When a computer follows an electron through time, it moves in steps of length $dt$. The Crank–Nicolson method, which we use here, keeps the total probability exactly right for any step, but it makes each level's phase turn too slowly, as if the level had a slightly different energy. There is an exact expression for that false energy, and a simple one that you can work out on the back of an envelope. How far can we trust the simple one?

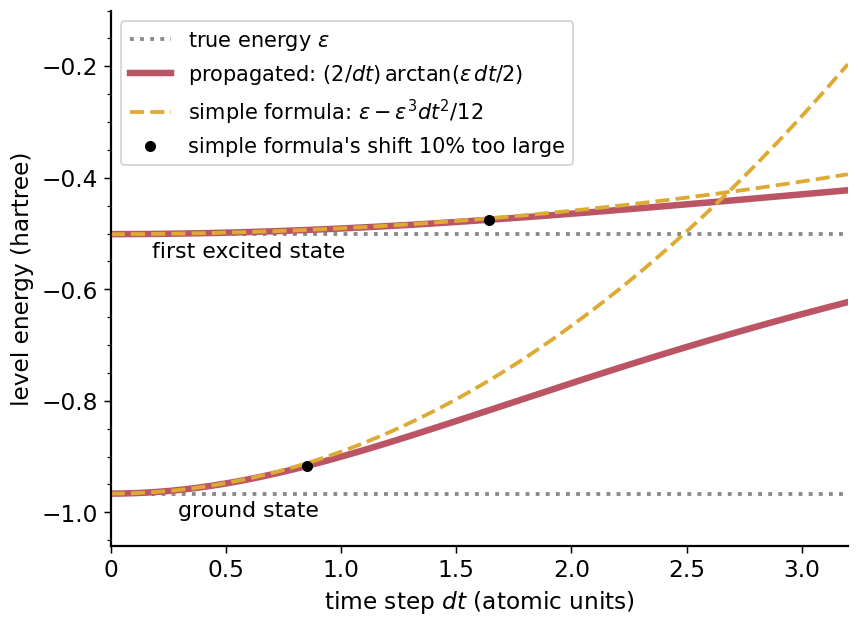

These are the two lowest levels of a model: one electron on a line, in a fixed potential, with no real atom behind it. The dotted lines are the true energies $\epsilon$. The red curves show the energies at which the propagated levels seem to lie, and the dashed yellow curves are the simple formula, $\epsilon-\epsilon^3dt^2/12$.

Start at the left edge and move right along the lower pair. Red and yellow climb together, then yellow pulls away. I have put a black dot where the simple formula makes the shift, the climb away from the dotted line, 10% too large. The upper pair has its own dot, much further to the right.

Now do a small sum with me. Drop straight down from the lower dot, read the time step, and multiply it by 0.97, the size of the ground state energy in hartree. Do the same from the upper dot, but multiply by 0.50.

You should have got about 0.8 both times. So two quite different time steps mark a single limit:

$$|\epsilon|\,dt \approx 0.8.$$

We can see why from the next term in the expansion of the arctangent, $+\epsilon^5dt^4/80$. It has the opposite sign to the term we kept, so it pulls the level back towards its true energy. Divide its size by that of the kept term and you get

$$\frac{\epsilon^4dt^4/80}{\epsilon^2dt^2/12}=0.15\,(\epsilon\,dt)^2.$$

That is roughly the fraction by which the simple formula overshoots. Set it to 0.10 and you find $|\epsilon|\,dt=0.82$. Only the product matters, so a level half as deep allows a step twice as long.

Suppose you want the shift to 1% instead. The overshoot grows with the square of the step, so the range shrinks by $\sqrt{10}$, to $|\epsilon|\,dt\approx0.26$. For our ground state that means $dt\approx0.27$ atomic units. Find that place on the lower curve: you can't separate yellow from red there.

Let's also see what happens far outside the range. Follow the lower yellow curve to the right until it cuts through the upper yellow one. Beyond that crossing, the simple formula puts the ground state above the first excited state. The red curves stay in order, and they must: the arctangent always rises with its argument, so a lower $\epsilon$ always gives a lower propagated energy. The swapped levels come from cutting off the series, and the propagation itself never produces them.

Go back to the lower dot once more, and this time look at its height above the dotted line. It's about 0.05 hartree, or 1.4 eV. The simple formula still describes this shift to 10%, yet for most spectroscopy an error of 1.4 eV in a level would be a disaster. A good formula for the error is one thing, and a small error is another.

That works in our favour. Any time step you'd choose for accurate level energies lies well to the left of the dots, where the simple formula is at its best. So use it to choose the step: decide what shift you can accept, solve $|\epsilon|^3dt^2/12$ for $dt$, then check the product $|\epsilon|\,dt$. Below 0.8, the formula gives you the shift to within 10%; below 0.26, to within 1%. If several levels matter, check the one with the largest $|\epsilon|$, counted from the energy zero your program actually uses.